# Capacity bound of a photonic reservoir

A photonic reservoir turns an input sequence into $N$ photocurrents per input period, and a linear readout combines them into an estimate of a target. The normalised explained variances, summed over any orthonormal set of zero-mean targets that depend on the past input, cannot exceed the rank of the photocurrent covariance. This appendix proves the bound, finds when it is reached, and evaluates it for a model of a silicon microring with 50 time-multiplexed samples.

## 1. Premises and conventions

Angle brackets denote the expectation over the input and over any noise. The index $k$ counts input periods, and "past input" means $u_k,u_{k-1},u_{k-2},\dots$, with the present value included.

1. **Stationarity.** The input $u_k$ and the real photocurrents $i_1(k),\dots,i_N(k)$ are jointly stationary. The expectations below therefore do not depend on $k$, which is dropped where possible.
2. **Finite variance.** Each photocurrent has finite variance. With $m_j=\langle i_j\rangle$ and $x_j=i_j-m_j$, the covariance matrix is $\Gamma=\langle xx^{\mathsf T}\rangle$, and its rank is $r\le N$.
3. **Linear readout.** The output is $y=b+w^{\mathsf T}i$ with real weights $w$ and a real bias $b$. Ideal training minimises the expected squared error separately for each target.
4. **Targets.** Each target $z_l$ is a real function of the past input, with $\langle z_l\rangle=0$ and $\langle z_lz_{l'}\rangle=\delta_{ll'}$.

The normalised explained variance of a target with unit variance, called its capacity, is

$$
\mathcal C[z]=1-\min_{w,b}\langle(z-y)^2\rangle .\tag{1}
$$

The claim is

$$
\sum_l\mathcal C[z_l]\le r\le N .\tag{2}
$$

## 2. Removing the bias

Write $y=w^{\mathsf T}x+(b+w^{\mathsf T}m)$. Since $z$ and $x$ have zero mean, the cross terms with the constant vanish:

$$
\langle(z-y)^2\rangle=\langle(z-w^{\mathsf T}x)^2\rangle+(b+w^{\mathsf T}m)^2 .
$$

The choice $b=-w^{\mathsf T}m$ removes the last term for every $w$. Only the fluctuations $x$ remain in the minimisation. A readout without a bias minimises over a smaller set, so its explained variance cannot be larger.

## 3. Independent directions of the photocurrents

The matrix $\Gamma$ is real, symmetric and positive semidefinite, because $a^{\mathsf T}\Gamma a=\langle(a^{\mathsf T}x)^2\rangle\ge0$ for every real vector $a$. It has orthonormal eigenvectors $v_a$ with eigenvalues $\lambda_a$, ordered so that $\lambda_1,\dots,\lambda_r$ are positive and the others vanish.

For a vanishing eigenvalue, $\langle(v_a^{\mathsf T}x)^2\rangle=0$, so $v_a^{\mathsf T}x=0$ with probability one. For the positive ones define

$$
\varphi_a=\frac{v_a^{\mathsf T}x}{\sqrt{\lambda_a}},\qquad
\langle\varphi_a\varphi_b\rangle=\frac{v_a^{\mathsf T}\Gamma v_b}{\sqrt{\lambda_a\lambda_b}}=\delta_{ab},\qquad a,b=1,\dots,r .
$$

Expanding $x$ in the eigenvectors gives

$$
w^{\mathsf T}x=\sum_{a=1}^{r}c_a\varphi_a,\qquad c_a=\sqrt{\lambda_a}\,v_a^{\mathsf T}w .
$$

Every real set $c_1,\dots,c_r$ can be reached, for instance by $w=\sum_{a\le r}c_av_a/\sqrt{\lambda_a}$. The readout thus has $r$ independent coefficients, even when it has more than $r$ weights.

## 4. Capacity for one target

Expand the square, use the orthonormality of the $\varphi_a$, and complete the square in each $c_a$:

$$
\Big\langle\Big(z-\sum_{a=1}^{r}c_a\varphi_a\Big)^2\Big\rangle
=1-\sum_{a=1}^{r}\langle z\varphi_a\rangle^2+\sum_{a=1}^{r}\big(c_a-\langle z\varphi_a\rangle\big)^2 .
$$

The minimum lies at $c_a=\langle z\varphi_a\rangle$. Hence

$$
\mathcal C[z]=\sum_{a=1}^{r}\langle z\varphi_a\rangle^2=p^{\mathsf T}\Gamma^{+}p,\qquad
p=\langle xz\rangle,\qquad \Gamma^{+}=\sum_{a=1}^{r}\frac{v_av_a^{\mathsf T}}{\lambda_a}.\tag{3}
$$

The first form holds for any orthonormal basis of the space of readout fluctuations, because the derivation used only orthonormality and the free choice of the coefficients.

## 5. Sum over targets

Take first a finite set of targets. For each $a$, the mean square of the part of $\varphi_a$ that the targets do not reproduce is nonnegative:

$$
0\le\Big\langle\Big(\varphi_a-\sum_l\langle\varphi_az_l\rangle z_l\Big)^2\Big\rangle
=1-\sum_l\langle\varphi_az_l\rangle^2 .\tag{4}
$$

The equality follows from $\langle z_lz_{l'}\rangle=\delta_{ll'}$ and $\langle\varphi_a^2\rangle=1$. Summing over $a$ and inserting Eq. (3) gives

$$
\sum_l\mathcal C[z_l]=\sum_{a=1}^{r}\sum_l\langle\varphi_az_l\rangle^2\le\sum_{a=1}^{r}1=r .
$$

For an infinite set, every finite partial sum obeys this bound. The terms are nonnegative, so their total obeys it too. Since $\Gamma$ is an $N\times N$ matrix, $r\le N$, and Eq. (2) is proved.

The bound also covers weights obtained from finite training data, provided that they are then held fixed and the error is the expectation over new input and noise independent of the training data. That error is at least the minimum in Eq. (1), so the explained variance is at most $\mathcal C[z]$.

## 6. Equality and the effect of noise

Each bracket $1-\sum_l\langle\varphi_az_l\rangle^2$ is nonnegative. The total therefore equals $r$ if and only if all $r$ brackets vanish, which means that every $\varphi_a$ is a mean-square limit of linear combinations of the targets. This holds when the photocurrents are functions of the past input alone and the targets form a complete set of zero-mean functions with finite variance.

With noise, split $x=s+n$, where $s$ is the conditional expectation of $x$ given the past input. Then $\langle nf\rangle=0$ for every function $f$ of the past input with finite variance. In particular $\langle ns^{\mathsf T}\rangle=0$, and

$$
\Gamma=S+\langle nn^{\mathsf T}\rangle,\qquad S=\langle ss^{\mathsf T}\rangle .
$$

The noise drops out of the correlations, so $p_l=\langle xz_l\rangle=\langle sz_l\rangle$. For a complete set, Parseval's theorem gives $\sum_lp_lp_l^{\mathsf T}=S$. With Eq. (3),

$$
\mathcal C_{\rm tot}=\sum_lp_l^{\mathsf T}\Gamma^{+}p_l=\operatorname{Tr}(\Gamma^{+}S).\tag{5}
$$

## 7. A linear microring with time-multiplexed samples

**Ring model.** A single resonance is driven on resonance at low enough power for a linear response. Its energy lifetime is $\tau=Q\lambda/(2\pi c)$, where $Q$ is the loaded quality factor and $\lambda$ the vacuum wavelength. The drop-port field $a$, scaled to equal a constant drive $d$ in the steady state, obeys

$$
\frac{da}{dt}=\frac{d(t)-a}{2\tau}.
$$

The drive keeps the value $u_k$ throughout period $k$, which has length $N\theta$. The $u_k$ are independent Gaussian variables with zero mean and unit variance, so the drive field takes both signs. An instantaneous detector samples $i_j=I_0a_j^2$ at the times $j\theta$ after the start of the period, with $j=1,\dots,N$. Here $I_0$ is the steady photocurrent for $d=1$.

**Field.** Let $\rho=e^{-\theta/(2\tau)}$, $R=\rho^N$, and let $A$ be the field at the end of period $k-1$. Integration of the field equation gives

$$
a_j=\rho^jA+(1-\rho^j)u_k,\qquad
A=(1-R)\sum_{l=1}^{\infty}R^{l-1}u_{k-l}.
$$

The second relation is the stationary solution of the first one taken at $j=N$. Thus $A$ is Gaussian and independent of $u_k$, with zero mean and variance

$$
\nu=\frac{(1-R)^2}{1-R^2}=\frac{1-R}{1+R}.
$$

**Photocurrents.** Squaring the field and subtracting the mean gives

$$
\frac{x_j}{I_0}=(1-\rho^j)^2q_1+2\rho^j(1-\rho^j)q_2+\rho^{2j}q_3,
$$

$$
q_1=u_k^2-1,\qquad q_2=u_kA,\qquad q_3=A^2-\nu .
$$

All $N$ photocurrents are combinations of three random variables. Independence and the vanishing odd moments make these uncorrelated. The Gaussian fourth moments give their covariance matrix

$$
D=\operatorname{diag}(2,\nu,2\nu^2).
$$

**Rank.** Collect the coefficients in the $N\times3$ matrix $G$, so that $S=I_0^2GDG^{\mathsf T}$ and the rank is at most 3. Suppose a combination of the columns of $G$ vanished. Then a polynomial

$$
\alpha(1-\xi)^2+2\beta\xi(1-\xi)+\gamma\xi^2
$$

would vanish at the $N$ distinct points $\xi=\rho^j$. Its degree is at most two, so for $N\ge3$ it would vanish identically. Setting $\xi=0$ gives $\alpha=0$, setting $\xi=1$ gives $\gamma=0$, and then $\beta=0$. The columns are independent and $r=3$. The same argument applies to any three samples, which therefore span the same readout space as all $N$.

**Capacities without noise.** The variables $q_a/\sqrt{D_{aa}}$ form an orthonormal basis of the readout space, so $\mathcal C[z]=\sum_a\langle q_az\rangle^2/D_{aa}$. For orthonormal targets of second degree, with $l,m\ge1$, this gives:

- For $z=(u_k^2-1)/\sqrt2$, the only correlation is $\langle q_1z\rangle=\sqrt2$, and $\mathcal C=1$.
- For $z=u_ku_{k-l}$, $\langle q_2z\rangle=(1-R)R^{l-1}$, and $\mathcal C=(1-R^2)R^{2(l-1)}$.
- For $z=(u_{k-l}^2-1)/\sqrt2$, $\langle q_3z\rangle=\sqrt2(1-R)^2R^{2(l-1)}$, and $\mathcal C=(1-R^2)^2R^{4(l-1)}$.
- For $z=u_{k-l}u_{k-m}$ with $l<m$, $\langle q_3z\rangle=2(1-R)^2R^{l+m-2}$, and $\mathcal C=2(1-R^2)^2R^{2(l+m-2)}$.

The second family sums to 1 as a geometric series. The third and fourth together are the expanded square of that series:

$$
\Big[(1-R^2)\sum_{l=1}^{\infty}R^{2(l-1)}\Big]^2=1 .
$$

The total is $1+1+1=3=r$, so the rank bound is reached.

**Capacity with receiver noise.** Add to each sample zero-mean noise of variance $\sigma^2I_0^2$, uncorrelated between samples and independent of the input. Then $\Gamma=I_0^2(GDG^{\mathsf T}+\sigma^2\mathbb 1)$. Let $K=G^{\mathsf T}G$, which is invertible because $G$ has independent columns. From

$$
(GDG^{\mathsf T}+\sigma^2\mathbb 1)\,G=G\,(DK+\sigma^2\mathbb 1)
$$

it follows that $(GDG^{\mathsf T}+\sigma^2\mathbb 1)^{-1}G=G(DK+\sigma^2\mathbb 1)^{-1}$. Equation (5) and the cyclic property of the trace then give

$$
\mathcal C_{\rm tot}=\operatorname{Tr}\big[K(DK+\sigma^2\mathbb 1)^{-1}D\big]
=\operatorname{Tr}\big[(D+\sigma^2K^{-1})^{-1}D\big].\tag{6}
$$

In terms of the three positive eigenvalues $\mu_a$ of $GDG^{\mathsf T}$, the same trace is $\sum_a\mu_a/(\mu_a+\sigma^2)$. It stays below 3 for $\sigma>0$ and falls as $\sigma$ grows. The noisy covariance nevertheless has full rank $N$, since $a^{\mathsf T}\Gamma a\ge\sigma^2I_0^2a^{\mathsf T}a$. Noise thus raises the rank bound from 3 to $N$ while it lowers the capacity.

## 8. Numerical illustration

Take $N=$ 50 samples per period and a vacuum wavelength of 1550 nm. The model of the silicon ring has an assumed loaded quality factor $Q=$ 2 × 10⁵ and an assumed sample spacing $\theta=$ 10 ps. The results are those of this model.

The energy lifetime is $\tau=$ 165 ps and the input period is 500 ps. The field retained over one period is $R=$ 0.219, and the variance of the stored field is $\nu=$ 0.641.

Without noise, the first targets have these capacities:

| Target | Capacity | Value |
|---|---|---|
| $(u_k^2-1)/\sqrt2$ | $1$ | 1 |
| $u_ku_{k-1}$ | $1-R^2$ | 0.952 |
| $u_ku_{k-2}$ | $(1-R^2)R^2$ | 0.0456 |
| $(u_{k-1}^2-1)/\sqrt2$ | $(1-R^2)^2$ | 0.906 |
| $u_{k-1}u_{k-2}$ | $2(1-R^2)^2R^2$ | 0.0869 |
| $(u_{k-2}^2-1)/\sqrt2$ | $(1-R^2)^2R^4$ | 0.00208 |

These six targets sum to 2.9931, and the complete set sums to 3. The remaining 47 samples beyond any three add no capacity in the absence of noise.

With receiver noise of assumed relative amplitude $\sigma$, Eq. (6) gives:

| $\sigma$ | Total capacity | Rank of $\Gamma$ |
|---|---|---|
| 0.01 | 2.9998 | 50 |
| 0.1 | 2.977 | 50 |
| 1 | 2.112 | 50 |

In this linear model, 50 photocurrents supply a total capacity of 3 without noise and less than 3 with it.

The total capacity with receiver noise is compared with its noiseless value of 3 as the relative amplitude $\sigma$ varies, for $N=$ 50, $\lambda=$ 1550 nm, $Q=$ 2 × 10⁵ and $\theta=$ 10 ps. The curve stays close to the noiseless value for weak noise and falls towards zero for strong noise.

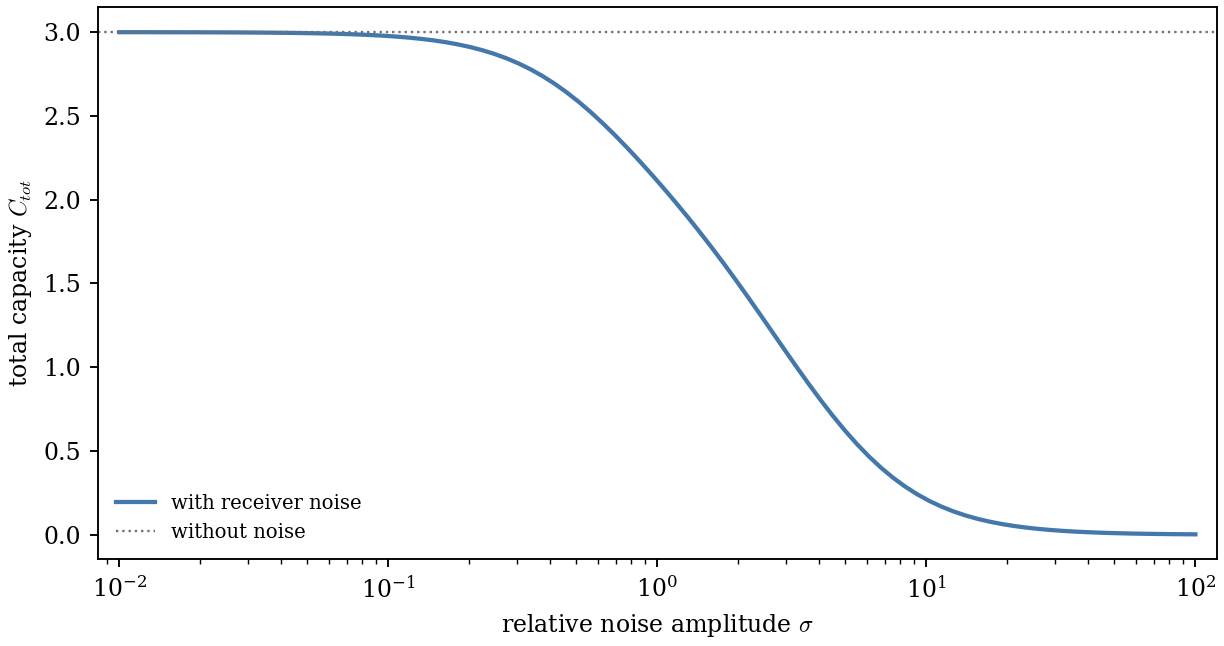

